# Radiative lifetime from a quenching temperature

A radiative lifetime is usually obtained by timing the decay after a pulse, a quenching temperature by warming the sample until the quantum yield falls to one half. The two are linked, because at that temperature $T_{1/2}$ the nonradiative rate equals the radiative one. The data sheet shows $T_{1/2}$ for a model defect in a wide-gap host, calculated with a one-mode configuration-coordinate model. The markers differ only in zero-phonon energy $E_{ZPL}$.

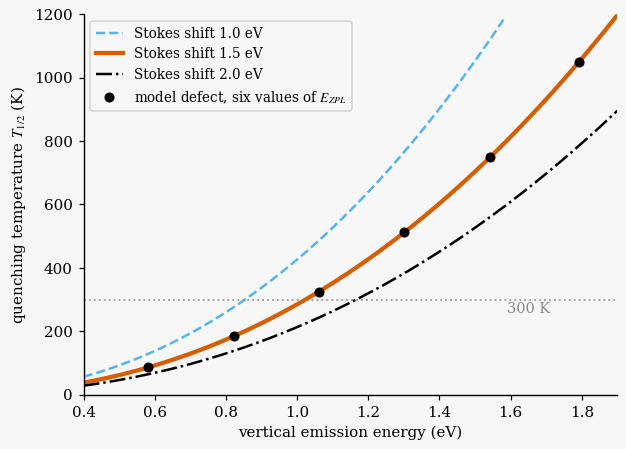

**Problem.** Nonradiative decay follows $k_{nr}=\nu_0\,e^{-E_b/k_BT}$, with $\nu_0=5\times10^{12}\ \mathrm{s^{-1}}$ and a classical barrier $E_b$.

(a) Find the radiative lifetime $\tau_r$ of the defect at the fourth marker from the left.
(b) How far would this marker move if $\tau_r$ were twice as long at the same emission energy?

**Solution (a).** The two states are parabolas of equal frequency, so their crossing lies above the excited-state minimum by

$$E_b=\frac{E_{em}^2}{2\,\Delta_S},$$

where $E_{em}$ is the vertical emission energy and $\Delta_S$ the Stokes shift. The marker sits at $E_{em}\approx1.30$ eV on the solid orange curve, which gives $E_b\approx1.30^2/3.0=0.563$ eV.

Now go across from the marker to the temperature axis and multiply your reading by $k_B=8.617\times10^{-5}$ eV/K. You should get a thermal energy close to 0.044 eV. Setting $k_{nr}=1/\tau_r$ at this temperature,

$$\ln(\nu_0\tau_r)=\frac{E_b}{k_BT_{1/2}}\approx\frac{0.563}{0.044}=12.8,$$

$$\tau_r\approx\frac{e^{12.8}}{5\times10^{12}\ \mathrm{s^{-1}}}\approx 7\times10^{-8}\ \mathrm{s}.$$

The model's radiative lifetime, set by its transition dipole and refractive index, is 74 ns, so the reading recovers it.

**Solution (b).** Doubling $\tau_r$ adds $\ln 2=0.69$ to the logarithm, taking it from 12.8 to 13.5. The barrier is unchanged, so $T_{1/2}$ falls by about 5%. On this plot that is roughly the width of the marker itself. The shift is downward because a longer-lived excited state has more time to cross the barrier.

**What the link is good for.** Read backwards, (b) is an error estimate: a 5% error in $T_{1/2}$ costs a factor of two in $\tau_r$. The prefactor matters just as directly, since quenching fixes only the product $\nu_0\tau_r$. The strong direction is therefore the reverse one: time the decay, measure $T_{1/2}$, and obtain the barrier, where even a factor-of-two uncertainty in $\nu_0$ enters as only about 5%.

For a real defect, tunnelling needs checking first. The mode quantum here is 110 meV, well above the thermal energy in (a), and tunnelling would lower $T_{1/2}$. Put into the classical formula with the same $E_b$ and $\nu_0$, that lower temperature would return too long a lifetime.

Timing: the run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared, so the time is rough.
